\section*{Energy along a single spin-orbital rotation}

\subsection*{Result and conventions}

Let $\Phi$ be a normalised determinant of $N$ real orthonormal spin orbitals. The indices $i,j,k$ denote occupied spin orbitals, $a,b$ virtual ones, and $p,q,r,s$ either kind. $H$ is the real, non-relativistic electronic Hamiltonian at fixed nuclei, and $E=\langle\Phi|H|\Phi\rangle$. With $h_{pq}$ the one-electron integrals and
\begin{equation}
\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle ,
\end{equation}
where electron 1 occupies $p$ and $r$ in $\langle pq|rs\rangle$ and electron 2 occupies $q$ and $s$, the Fock matrix of $\Phi$ and its diagonal elements are
\begin{equation}
F_{pq}=h_{pq}+\sum_{j}\langle pj\|qj\rangle ,\qquad \varepsilon_p=F_{pp}.
\label{fock}
\end{equation}
The Coulomb and exchange integrals are $J_{ia}=\langle ia|ia\rangle$ and $K_{ia}=\langle ia|ai\rangle$. The determinant $\Phi_i^a$ has $\varphi_a$ in the place of $\varphi_i$, and its energy is $E_i^a$.

Replacing $\varphi_i$ by $\cos\theta\,\varphi_i+\sin\theta\,\varphi_a$, with $\theta$ in radians, gives the energy
\begin{equation}
E(\theta)=E\cos^2\theta+E_i^a\sin^2\theta+F_{ia}\sin2\theta .
\label{main}
\end{equation}
Its curvature at $\theta=0$ is
\begin{equation}
E''(0)=2\,(E_i^a-E)=2\,(\varepsilon_a-\varepsilon_i-J_{ia}+K_{ia}).
\label{curv}
\end{equation}
A stationary determinant is therefore no local minimum if a single substitution lowers its energy. It is a saddle point if, in addition, another substitution raises its energy. Problems 1 to 4 prove these statements and extend them to several rotations; Problem 5 applies them to a hole state.

\subsection*{Problem 1. The energy curve}

Show that the rotated determinant is a combination of two determinants, and derive \eqref{main}.

\paragraph{Solution.}
The rotated determinant is
\begin{equation}
\Phi(\theta)=\cos\theta\,\Phi+\sin\theta\,\Phi_i^a .
\label{two}
\end{equation}

\emph{Proof.} A determinant is linear in each of its columns. The rotation changes the column of $\varphi_i$ alone, and splitting this column into its two terms gives \eqref{two}. The determinants $\Phi$ and $\Phi_i^a$ are orthonormal because their spin orbitals are, so $\Phi(\theta)$ is normalised. All quantities are real, hence
\begin{equation}
E(\theta)=E\cos^2\theta+E_i^a\sin^2\theta+2\sin\theta\cos\theta\,\langle\Phi|H|\Phi_i^a\rangle .
\end{equation}
The Slater--Condon rule for determinants that differ in one spin orbital gives
\begin{equation}
\langle\Phi|H|\Phi_i^a\rangle=h_{ia}+\sum_{j\neq i}\langle ij\|aj\rangle=F_{ia}.
\label{brill}
\end{equation}
The term $j=i$ may be added to the sum, since $\langle ii\|ai\rangle=0$. With $2\sin\theta\cos\theta=\sin2\theta$ the result is \eqref{main}. $\square$

\subsection*{Problem 2. The substitution energy}

Express $E_i^a-E$ by quantities that belong to $\Phi$.

\paragraph{Solution.}
\begin{equation}
\Delta_i^a\equiv E_i^a-E=\varepsilon_a-\varepsilon_i-J_{ia}+K_{ia}.
\label{delta}
\end{equation}

\emph{Proof.} Apart from the constant nuclear repulsion, the energy of $\Phi$ is
\begin{equation}
E=\sum_j h_{jj}+\tfrac12\sum_{jk}\langle jk\|jk\rangle .
\end{equation}
Let $E_{\mathrm c}$ be the energy of the $N-1$ spin orbitals that remain when $\varphi_i$ is removed. The terms that contain $i$ are $h_{ii}$ and, counted once for each partner, $\langle ij\|ij\rangle$. Since $\langle ii\|ii\rangle=0$, they add up to $\varepsilon_i$:
\begin{equation}
E=E_{\mathrm c}+\varepsilon_i .
\end{equation}
Placing an electron in $\varphi_a$ instead adds its interaction with the same $N-1$ spin orbitals:
\begin{equation}
E_i^a=E_{\mathrm c}+h_{aa}+\sum_{j\neq i}\langle aj\|aj\rangle
=E_{\mathrm c}+\varepsilon_a-\langle ai\|ai\rangle .
\end{equation}
The subtracted term appears because $\varepsilon_a$ contains the interaction with $\varphi_i$, which is now empty. It equals $J_{ia}-K_{ia}$, and the difference of the two energies is \eqref{delta}. $\square$

\subsection*{Problem 3. Slope, curvature and the lowest point}

Find the slope and curvature of \eqref{main} at $\theta=0$. Describe the whole curve for $F_{ia}=0$, and find its minimum for $F_{ia}\neq0$.

\paragraph{Solution.}
At the origin
\begin{equation}
E'(0)=2F_{ia},\qquad E''(0)=2\Delta_i^a .
\label{slope}
\end{equation}
For $F_{ia}=0$ the curve is
\begin{equation}
E(\theta)=E+\Delta_i^a\sin^2\theta .
\label{flat}
\end{equation}
For any $F_{ia}$ its minimum value is
\begin{equation}
E_{\min}=E+\tfrac12\Delta_i^a-\sqrt{\tfrac14(\Delta_i^a)^2+F_{ia}^2}.
\label{min}
\end{equation}

\emph{Proof.} Differentiation of \eqref{main} gives
\begin{align}
E'(\theta)&=\Delta_i^a\sin2\theta+2F_{ia}\cos2\theta ,\\
E''(\theta)&=2\Delta_i^a\cos2\theta-4F_{ia}\sin2\theta ,
\end{align}
and $\theta=0$ yields \eqref{slope}. Together with \eqref{delta} this proves \eqref{curv}. Setting $F_{ia}=0$ in \eqref{main} and using $\cos^2\theta=1-\sin^2\theta$ gives \eqref{flat}. If $\Delta_i^a<0$, the energy then falls steadily from $E$ at $\theta=0$ to $E_i^a$ at $\theta=\pi/2$, and $\Phi$ is the maximum of this curve.

For the minimum, write \eqref{main} in the double angle:
\begin{equation}
E(\theta)=E+\tfrac12\Delta_i^a-\tfrac12\Delta_i^a\cos2\theta+F_{ia}\sin2\theta .
\end{equation}
The last two terms form a sinusoid of amplitude $\sqrt{(\Delta_i^a)^2/4+F_{ia}^2}$, whose lowest value gives \eqref{min}. For $F_{ia}\neq0$ the root exceeds $|\Delta_i^a|/2$, so $E_{\min}$ lies below both $E$ and $E_i^a$. $\square$

\subsection*{Problem 4. Several occupied spin orbitals and one virtual}

Let $c_p^\dagger$ and $c_p$ create and annihilate an electron in $\varphi_p$. Coordinates $\kappa_{jb}$ for determinants near $\Phi$ are defined by
\begin{equation}
\Phi(\kappa)=\exp\Big[\sum_{jb}\kappa_{jb}\,(c_b^\dagger c_j-c_j^\dagger c_b)\Big]\Phi .
\label{kappa}
\end{equation}
The Hessian is the matrix of second derivatives of the energy with respect to $\kappa_{jb}$ at $\kappa=0$. Choose $m$ occupied spin orbitals and one virtual $\varphi_a$. Suppose that $\langle\Phi_i^a|H|\Phi_j^a\rangle=0$ for $i\neq j$ in the chosen set, and that $\Delta_i^a<0$ for each chosen $i$. Show that the Hessian has at least $m$ negative eigenvalues.

\paragraph{Solution.}
Set $\kappa_{ia}=\theta u_i$ for the chosen $i$, with $\sum_i u_i^2=1$, and all other coordinates to zero. Then
\begin{equation}
E(\theta)=E\cos^2\theta+\sin^2\theta\sum_{ij}u_iu_j\langle\Phi_i^a|H|\Phi_j^a\rangle
+\sin2\theta\sum_i u_iF_{ia},
\label{multi}
\end{equation}
and under the stated conditions
\begin{equation}
E''(0)=2\sum_i u_i^2\,\Delta_i^a<0 .
\label{form}
\end{equation}

\emph{Proof.} The exponent in \eqref{kappa} is $\theta G$ with
\begin{equation}
G=\sum_i u_i\,(c_a^\dagger c_i-c_i^\dagger c_a).
\end{equation}
Since $\varphi_a$ is empty in $\Phi$,
\begin{equation}
G\Phi=\sum_i u_i\Phi_i^a\equiv\Phi_u^a .
\end{equation}
In $\Phi_u^a$ the spin orbital $\varphi_a$ is filled, so the terms with $c_a^\dagger$ give zero. The others return the electron to the combination $\sum_iu_i\varphi_i$ from which it came, hence $G\Phi_u^a=-\Phi$. The exponential series therefore sums to
\begin{equation}
e^{\theta G}\Phi=\cos\theta\,\Phi+\sin\theta\,\Phi_u^a .
\end{equation}
Its energy expectation value, with \eqref{brill}, is \eqref{multi}. The second derivative at $\theta=0$ is
\begin{equation}
E''(0)=2\sum_{ij}u_iu_j\langle\Phi_i^a|H|\Phi_j^a\rangle-2E .
\end{equation}
With the off-diagonal elements zero and $\sum_iu_i^2=1$ this becomes \eqref{form}.

The path is a straight line in the coordinates $\kappa$, so $E''(0)$ is the quadratic form of the Hessian for the direction $u$. It is negative for every direction in an $m$-dimensional space. By the Courant--Fischer theorem the Hessian has at least $m$ negative eigenvalues. $\square$

\subsection*{Problem 5. The $2\sigma_u$ hole state of $\mathrm{N}_2^+$}

Consider a determinant for the 13 electrons of $\mathrm N_2^+$ with the nuclei on the $z$ axis. Core orbitals are included in the numbering. The occupied spin-up orbitals are $1\sigma_g$, $1\sigma_u$, $2\sigma_g$, $2\sigma_u$, $3\sigma_g$, $1\pi_{u,x}$ and $1\pi_{u,y}$. The spin-down orbitals are the same set of symmetries without $2\sigma_u$. The determinant is taken to be a self-consistent solution, so that $F_{jb}=0$ for all pairs, and its orbitals to be symmetry-adapted.

The model parameters in the table are assumed values for the spin-down orbitals of this determinant. The virtual orbital $a=2\sigma_u$ has the assumed energy $\varepsilon_a=-20$ eV. Both $\pi$ components have the same parameters.

\begin{center}
\begin{tabular}{lccc}
occupied $i$ & $-\varepsilon_i$ (eV) & $J_{ia}$ (eV) & $K_{ia}$ (eV)\\
\hline
$3\sigma_g$ & 31 & 16 & 2\\
$1\pi_{u,x}$, $1\pi_{u,y}$ & 32 & 15 & 1\\
$2\sigma_g$ & 52 & 16 & 3
\end{tabular}
\end{center}

Determine the character of the stationary point in this model, and the energy change when $3\sigma_g$ is rotated into $2\sigma_u$ by $\theta=0.2$.

\paragraph{Solution.}
The model solution is a saddle point whose Hessian has at least three negative eigenvalues and at least one positive eigenvalue. The rotation by $\theta=0.2$ changes the energy by $-0.118$ eV.

\emph{Proof.} Each substitution fills the spin-down $2\sigma_u$ orbital and moves the hole to $i$. Equation \eqref{delta} gives the following values.

\begin{center}
\begin{tabular}{lccc}
hole moved to & $\varepsilon_a-\varepsilon_i$ (eV) & $\Delta_i^a$ (eV) & $E''(0)$ (eV)\\
\hline
$3\sigma_g$ & $11$ & $-3$ & $-6$\\
$1\pi_{u,x}$ or $1\pi_{u,y}$ & $12$ & $-2$ & $-4$\\
$2\sigma_g$ & $32$ & $19$ & $38$
\end{tabular}
\end{center}

In the first two rows the empty orbital lies above the occupied one, yet the curvature is negative, because $J_{ia}-K_{ia}$ exceeds the orbital-energy gap. The order of the orbital energies therefore does not decide the sign of the curvature.

To count the negative eigenvalues, take the three spin-down orbitals $3\sigma_g$, $1\pi_{u,x}$ and $1\pi_{u,y}$. The Hamiltonian commutes with inversion and with the reflection $x\to-x$. Two determinants that have opposite parity under one of these operations have no matrix element of $H$ between them. The determinants $\Phi_i^a$ and $\Phi_j^a$ differ in the position of the hole, so their relative parity is the product of the parities of $\varphi_i$ and $\varphi_j$:
\begin{itemize}
\item $3\sigma_g$ and either $\pi_u$ component have opposite parity under inversion;
\item $1\pi_{u,x}$ and $1\pi_{u,y}$ have opposite parity under $x\to-x$.
\end{itemize}
All off-diagonal elements among the three substituted determinants vanish. The conditions of Problem 4 hold with $m=3$, and the Hessian has at least three negative eigenvalues. For a combined rotation with weights $u_i$, equation \eqref{form} is a weighted mean of the three curvatures, so its value lies between $-6$ eV and $-4$ eV.

The rotation of $2\sigma_g$ into $2\sigma_u$ has positive curvature. The quadratic form of the Hessian thus takes a positive value, and at least one eigenvalue is positive. A stationary point with eigenvalues of both signs is a saddle point.

The rotation angle $\theta$ runs from $-\pi/2$ to $\pi/2$ in the plot of \eqref{flat}, with $\Delta_i^a$ fixed at $-3$ eV for $3\sigma_g$, $-2$ eV for either $1\pi_u$ component and $19$ eV for $2\sigma_g$. The stationary point at $\theta=0$ is a maximum along the rotations of $3\sigma_g$ and $1\pi_u$, and a minimum along that of $2\sigma_g$.

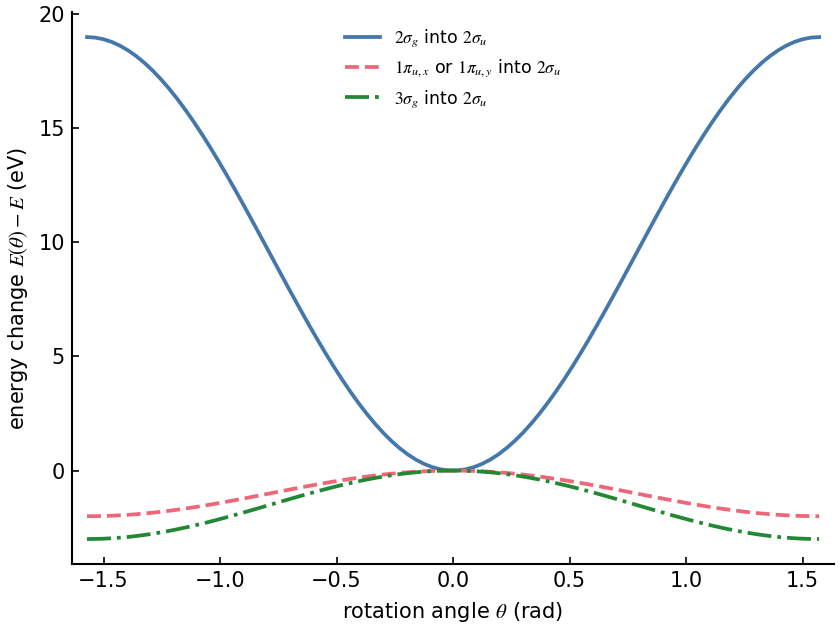

Since $F_{ia}=0$, the energy along the rotation of $3\sigma_g$ follows \eqref{flat}:
\begin{equation}
E(\theta)-E=\Delta_{3\sigma_g}^{2\sigma_u}\sin^2\theta .
\end{equation}
At $\theta=0.2$ this is $-0.118$ eV. At $\theta=\pi/2$ the change reaches $-3$ eV, and the determinant has become the one with its hole in $3\sigma_g$, built from the orbitals of the $2\sigma_u$ hole state. $\square$